Question: How does a sum-of-exponentials memory kernel turn into a Langevin equation without memory?

I want to thermostat a model of crystalline silicon with coloured noise. My friction kernel is K(t) = Σⱼ cⱼ exp(−t/τⱼ), and I would like to replace the memory integral by one auxiliary force per exponential. How do I show that this reproduces both the friction and the noise? Where does the matrix rule BBᵀ = kT(A + Aᵀ) come from? And may a weight cⱼ be negative? I would like to damp the optical phonon while leaving slow modes weakly coupled.

Answer

Conventions and claim

Take one coordinate x with velocity v, mass m and force F(x). Write kT for Boltzmann's constant times the temperature, and ⟨…⟩ for the average over noise and initial values. The generalised Langevin equation, started at t = 0, is

dx/dt = v,   m dv/dt = F − ∫₀ᵗ K(t−s) v(s) ds + R(t).   (1)

The random force R is Gaussian, has zero mean, is independent of x(0) and v(0), and obeys the fluctuation–dissipation relation

⟨R(t)R(s)⟩ = kT K(|t−s|).   (2)

The kernel has n terms with τⱼ > 0 and, until stated otherwise, cⱼ > 0. Its Laplace transform is K̃(p) = ∫₀^∞ exp(−pt) K(t) dt = Σⱼ cⱼ/(p + 1/τⱼ), so for real ω

Re K̃(iω) = Σⱼ cⱼτⱼ/(1 + ω²τⱼ²).   (3)

The claim is that x and v have the same statistics under (1) and (2) as under the Markovian system

dx/dt = v,   m dv/dt = F + Σⱼ zⱼ,
dzⱼ/dt = −zⱼ/τⱼ − cⱼv + σⱼξⱼ,   (4)

provided that

σⱼ = √(2kT cⱼ/τⱼ),   ⟨zⱼ(0)²⟩ = kT cⱼ.   (5)

The ξⱼ are independent Gaussian white noises with ⟨ξⱼ(t)ξⱼ(s)⟩ = δ(t−s). The zⱼ(0) are zero-mean Gaussian variables, independent of each other, of the noises, and of x(0) and v(0). The σⱼ are constants, so the Itô and Stratonovich readings agree.

For the matrix form, scale the variables as u₀ = √m v and yⱼ = zⱼ/√cⱼ, and collect them in u = (u₀, y). Then (4) becomes

du/dt = (F/√m) e₀ − Au + Bξ,
A = [0, −gᵀ; g, G],   B = [0; b].   (6)

Here e₀ is the unit vector along u₀, and semicolons separate rows of blocks. System (4) has gⱼ = √(cⱼ/m), G = diag(1/τⱼ) and b = diag(σⱼ/√cⱼ). I also allow any real g, b and G for which the eigenvalues of G have positive real parts. In these scaled variables the equilibrium covariance is to be kT times the unit matrix, and the noise condition reads

BBᵀ = kT(A + Aᵀ), equivalently bbᵀ = kT(G + Gᵀ).   (7)

The two forms are equivalent because g cancels in A + Aᵀ. The last claim is that a kernel can be realised in this way only if

Re K̃(iω) ≥ 0 for all real ω.   (8)

Route 1: solve for the auxiliary variables along each trajectory

Step 1: the friction. The equation for zⱼ is linear. Multiply it by exp(t/τⱼ) and integrate from 0 to t, treating v as a given function:

zⱼ(t) = −cⱼ ∫₀ᵗ exp[−(t−s)/τⱼ] v(s) ds + rⱼ(t),

rⱼ(t) = zⱼ(0) exp(−t/τⱼ) + σⱼ ∫₀ᵗ exp[−(t−s)/τⱼ] ξⱼ(s) ds.

Sum over j and insert the result in the equation for v. The first terms add up to the memory integral of (1), and the remainder is R = Σⱼ rⱼ.

Step 2: the noise. Each rⱼ is linear in zⱼ(0) and ξⱼ and contains neither x nor v. Hence R is Gaussian, has zero mean and is independent of x(0) and v(0). Different rⱼ are independent. Put Vⱼ = ⟨zⱼ(0)²⟩ and take t ≥ s. The delta function reduces the double noise integral to a single one:

⟨rⱼ(t)rⱼ(s)⟩ = Vⱼ exp[−(t+s)/τⱼ] + σⱼ² ∫₀ˢ exp[−(t+s−2q)/τⱼ] dq
= (σⱼ²τⱼ/2) exp[−(t−s)/τⱼ] + (Vⱼ − σⱼ²τⱼ/2) exp[−(t+s)/τⱼ].   (9)

The first term matches the jth term of (2) when σⱼ²τⱼ/2 = kT cⱼ. The second term is not a function of t − s, and it vanishes when Vⱼ = σⱼ²τⱼ/2. These are the two conditions (5). A Gaussian process is fixed by its mean and covariance, so R is the required random force.

Step 3: general matrices. The lower block of (6) is dy/dt = −Gy − gu₀ + bξ. The integrating factor exp(Gt) gives

y(t) = −∫₀ᵗ exp[−G(t−s)] g u₀(s) ds + η(t),

η(t) = exp(−Gt) y(0) + ∫₀ᵗ exp[−G(t−s)] b ξ(s) ds.

The auxiliary force on the particle is √m gᵀy. Therefore (1) holds with

K(t) = m gᵀ exp(−Gt) g   (10)

and R = √m gᵀη. The equal-time covariance of η is

C(t) = exp(−Gt) C(0) exp(−Gᵀt) + ∫₀ᵗ exp(−Gq) bbᵀ exp(−Gᵀq) dq,

which satisfies dC/dt = −GC − CGᵀ + bbᵀ. Start C at kT times the unit matrix. The condition that it stay there is bbᵀ = kT(G + Gᵀ), which is (7). Noise after time s is independent of η(s), so ⟨η(t)η(s)ᵀ⟩ = kT exp[−G(t−s)] for t ≥ s. Multiplying by √m gᵀ on the left and √m g on the right gives (2) with the kernel (10).

Step 4: realisability. For any duration θ, relation (2) implies

(1/θ) ⟨|∫₀^θ R(t) exp(−iωt) dt|²⟩ = 2kT ∫₀^θ (1 − t/θ) K(t) cos(ωt) dt.

The left side is the average of a squared modulus and cannot be negative. Since K is absolutely integrable, the right side tends to 2kT Re K̃(iω) as θ → ∞. This proves (8).

Route 2: Fokker–Planck operator and projection

This route works with operators on functions of the state and uses no result of Route 1.

Step 1: equilibrium fixes the noise. Let F = −dU/dx. The Fokker–Planck equation of (6) is

∂ρ/∂t = −v ∂ρ/∂x − (F/√m) ∂ρ/∂u₀ + ∇·(Auρ) + ½ ∇·(BBᵀ∇ρ),

where ∇ acts on u. Demand that the Boltzmann density

ρ ∝ exp[−(U + |u|²/2)/kT]

be stationary. For this density ∂ρ/∂x = Fρ/kT and ∇ρ = −uρ/kT, so the first two terms cancel. The third equals (tr A − uᵀAu/kT)ρ, and the fourth equals ½[uᵀBBᵀu/(kT)² − tr(BBᵀ)/kT]ρ. With the symmetric matrix M = BBᵀ − kT(A + Aᵀ), their sum is

∂ρ/∂t = [uᵀMu/(2(kT)²) − (tr M)/(2kT)] ρ.

This vanishes if M = 0. Conversely, if it vanishes for every u, the quadratic form vanishes and so does M. Stationarity is therefore equivalent to (7).

For system (4), A + Aᵀ = diag(0, 2/τ₁, …, 2/τₙ), so (7) says σⱼ²/cⱼ = 2kT/τⱼ. The stationary density contains the factors exp[−zⱼ²/(2kT cⱼ)], so ⟨zⱼ²⟩ = kT cⱼ in equilibrium. Drawing the zⱼ(0) from these factors gives (5).

Step 2: projection gives the kernel. The adjoint of the Fokker–Planck operator, in the variables of (4), is

L = v ∂/∂x + [(F + Z)/m] ∂/∂v + Σⱼ [−(zⱼ/τⱼ + cⱼv) ∂/∂zⱼ + (kT cⱼ/τⱼ) ∂²/∂zⱼ²],

with Z = Σⱼ zⱼ. For a function φ of the state, exp(tL)φ is its mean at time t, given the initial state.

Let P average over the zⱼ with their equilibrium Gaussian weights at fixed x and v, and put Q = 1 − P. Since Lzⱼ = −zⱼ/τⱼ − cⱼv and Pzⱼ = 0,

PLzⱼ = −cⱼv,   QLzⱼ = −zⱼ/τⱼ.

Each zⱼ is thus an eigenfunction of the projected operator QL. It follows that

exp(sQL)Z = Σⱼ zⱼ exp(−s/τⱼ),   PL exp(sQL)Z = −K(s)v.

Differentiating exp[(t−s)L] exp(sQL) with respect to s and integrating from 0 to t gives the Dyson identity

exp(tL) = exp(tQL) + ∫₀ᵗ exp[(t−s)L] PL exp(sQL) ds.

Apply it to Z, and use mLv = F + Z. With v̄(t) = exp(tL)v, the result is

m dv̄/dt = exp(tL)F − ∫₀ᵗ K(s) v̄(t−s) ds + Σⱼ zⱼ(0) exp(−t/τⱼ).   (11)

This is the mean of (1) for a given initial state, with the required kernel. For general matrices, Z = √m gᵀy, PLy = −gu₀ and QLy = −Gy, and the same steps give K(t) = m gᵀ exp(−Gt) g.

Step 3: the distribution of the remaining force. Equation (11) concerns means, so the fluctuations need a further step. For system (4), define

R(t) = Z(t) + ∫₀ᵗ K(t−s) v(s) ds,

so that (1) holds by definition. Take any real continuous function h on an interval from 0 to θ, and set

aⱼ(t) = ∫ₜ^θ h(s) exp[−(s−t)/τⱼ] ds.

These functions obey daⱼ/dt = aⱼ/τⱼ − h and aⱼ(θ) = 0. Exchanging the order of integration in the memory term gives

∫₀^θ hR dt = ∫₀^θ W dt,   W = hZ + v Σⱼ cⱼaⱼ.

Let Φ be the mean of exp(i∫ₜ^θ W ds), given the state at time t. By the Feynman–Kac theorem, Φ is the bounded solution of

∂Φ/∂t + LΦ + iWΦ = 0,   Φ = 1 at t = θ.

Try Φ = exp[i Σⱼ aⱼ(t)zⱼ − β(t)]. The terms proportional to zⱼ cancel by the equation for aⱼ. The term −ivΣⱼ cⱼaⱼ from L cancels the corresponding term of iW. The force F drops out because the trial function contains neither x nor v. What remains is

dβ/dt = −kT Σⱼ (cⱼ/τⱼ) aⱼ²,   β(θ) = 0.

Now set t = 0 and average over the Gaussian zⱼ(0):

⟨exp(i∫₀^θ hR dt)⟩ = exp(−(kT/2) Σⱼ cⱼ [aⱼ(0)² + (2/τⱼ) ∫₀^θ aⱼ² dt]).

Integrating d(aⱼ²)/dt = 2aⱼ²/τⱼ − 2haⱼ from 0 to θ shows that the square bracket equals 2∫₀^θ haⱼ dt. By the definition of aⱼ, this is the integral of h(t)h(s) exp(−|t−s|/τⱼ) over the whole square 0 ≤ t, s ≤ θ. Hence

⟨exp(i∫₀^θ hR dt)⟩ = exp[−(kT/2) ∫₀^θ ∫₀^θ h(t) K(|t−s|) h(s) ds dt].   (12)

This is the characteristic functional of a zero-mean Gaussian process with covariance (2). It is the same for every x(0) and v(0), so R is independent of them.

Step 4: realisability. The kernel of Step 2 has the transform K̃(iω) = m gᵀ(iω + G)⁻¹g. Put w = (iω + G)⁻¹g, and let † denote the conjugate transpose. Since g is real, gᵀ = w†(−iω + Gᵀ), and so K̃(iω) = m w†(−iω + Gᵀ)w. Taking the real part and using (7),

Re K̃(iω) = (m/2) w†(G + Gᵀ)w = m |bᵀw|²/(2kT) ≥ 0.

This is (8).

What each route assumes

Both routes take auxiliary equations that are linear with constant coefficients, Gaussian white noises, and Gaussian initial auxiliary variables independent of the particle. Both need (1) and (4) to have unique solutions for all t ≥ 0, for which a force with bounded derivative suffices. Neither takes the τⱼ to be short or the coupling to be weak.

Route 1 takes the fluctuation–dissipation relation (2) as its target and deduces the noise strength from it. It never uses the form of F, so the force may depend on time and need not come from a potential. It identifies (4) with (1) trajectory by trajectory. It also shows the effect of a different start: with all zⱼ(0) = 0, equation (9) leaves the noise covariance short of (2) by kT Σⱼ cⱼ exp[−(t+s)/τⱼ]. It does not establish the stationary distribution of x and v.

Route 2 takes the Boltzmann density as its target and obtains (2) as a consequence. It needs a time-independent potential with exp(−U/kT) normalisable, and finite means of v, F and zⱼ so that (11) is defined. The projection closes because QL maps the auxiliary variables onto linear combinations of themselves. Its conclusion is equality of distributions, together with stationarity of the Boltzmann density for harmonic and anharmonic U alike.

Both routes prove that (8) is necessary. For positive weights, (4) supplies a realisation, and (3) is positive term by term.

Negative weights and the silicon thermostat

Model the crystal as harmonic, with equal atomic masses m = 28.085 amu, at T = 300 K. Attach the same thermostat, with independent noises, to every Cartesian coordinate. The transformation to normal modes is orthogonal, so each mode obeys (1) and (2) with the same kernel and F = −mω²x. Its mean motion contains terms exp(pt), with

p² + ω² + pK̃(p)/m = 0.   (13)

To first order in K̃, the oscillating root is p = iω − K̃(iω)/(2m). The squared amplitude then decays at the rate

Γ(ω) = Re K̃(iω)/m.

The compiled optical phonon wavenumber of silicon at this temperature is 517 cm⁻¹ (Ioffe Institute). Multiplying by 2π and the speed of light gives ω₀ = 97.4 ps⁻¹. As assumed model parameters, take a target rate Γ(ω₀) = Γ₀ = 1 ps⁻¹ and a slow mode at ω = ω₀/20. The two kernel shapes below are also assumed, so the rates are those of the model.

First take one exponential with τ₁ = 1/ω₀ = 10.3 fs. By (3), the target requires c₁ = 2mΓ₀ω₀ = 9.08 N/m. By (5), the auxiliary force is drawn with standard deviation √(kT c₁) = 0.194 nN. The slow mode is damped at 2.00 ps⁻¹, faster than the optical mode. No choice of positive weights reverses this order, because every term of (3) then falls as ω increases.

A negative weight makes σⱼ in (5) imaginary, so the diagonal system (4) cannot carry it. A non-diagonal G can. Take two auxiliary variables with

g = (g₁, 0),   G = [γ, −ω₀; ω₀, 0],   b = diag(√(2kTγ), 0),

which satisfies (7). The transform of (10) is K̃(p) = m g₁² p/(p² + γp + ω₀²), and therefore

Γ(ω) = g₁²γω²/[(ω₀² − ω²)² + γ²ω²].   (14)

This rate is non-negative, vanishes at ω = 0, and has its maximum g₁²/γ at ω₀. Choose γ = 5ω₀/2 and g₁² = γΓ₀. The denominator of K̃ factorises as (p + 2ω₀)(p + ω₀/2), and partial fractions give

K(t) = m g₁² [(4/3) exp(−2ω₀t) − (1/3) exp(−ω₀t/2)].

This is a sum of exponentials with weights 15.1 N/m and −3.78 N/m and times 5.13 fs and 20.5 fs, respectively. A negative weight is therefore realisable in this kernel, which obeys (8).

Solving (13) at ω = ω₀ without expansion gives −2 Re p = 0.9999 ps⁻¹ for the single exponential and 1.004 ps⁻¹ for the two-term kernel. Both thermostats thus damp the optical mode at the target rate to within one per cent. For the slow mode, (14) gives 0.0155 ps⁻¹, a factor of 129 below the rate with the single exponential.

The mode frequency ω is varied in the figure, which shows the first-order rate Γ(ω) on logarithmic axes for both kernels, each held at Γ₀ = 1 ps⁻¹ at ω₀ = 97.4 ps⁻¹. Towards low frequencies the rate of the single exponential rises and levels off at 2Γ₀. The rate of the kernel with a negative weight peaks at the optical phonon and falls as ω² well below it, leaving slow modes weakly coupled.

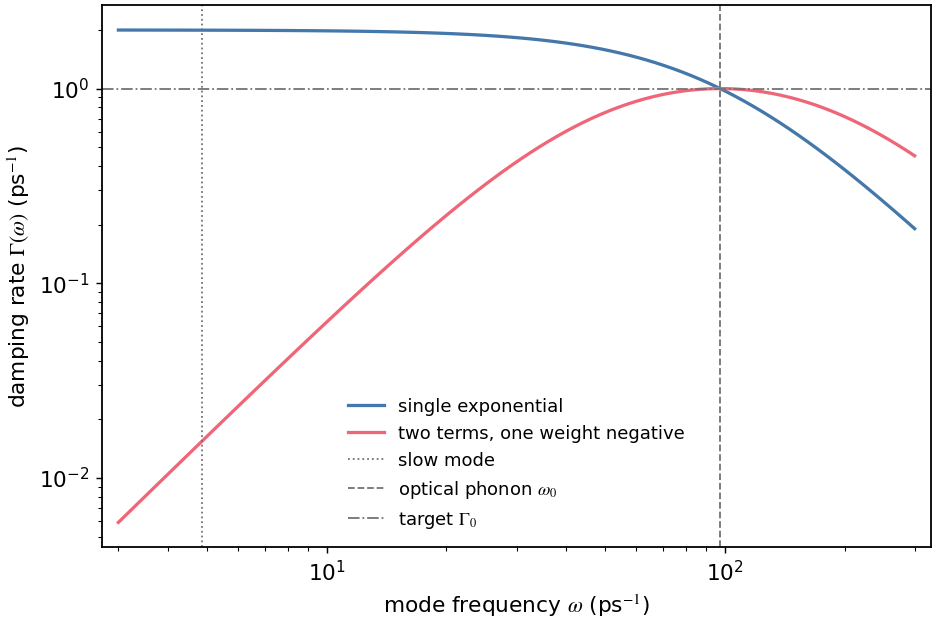

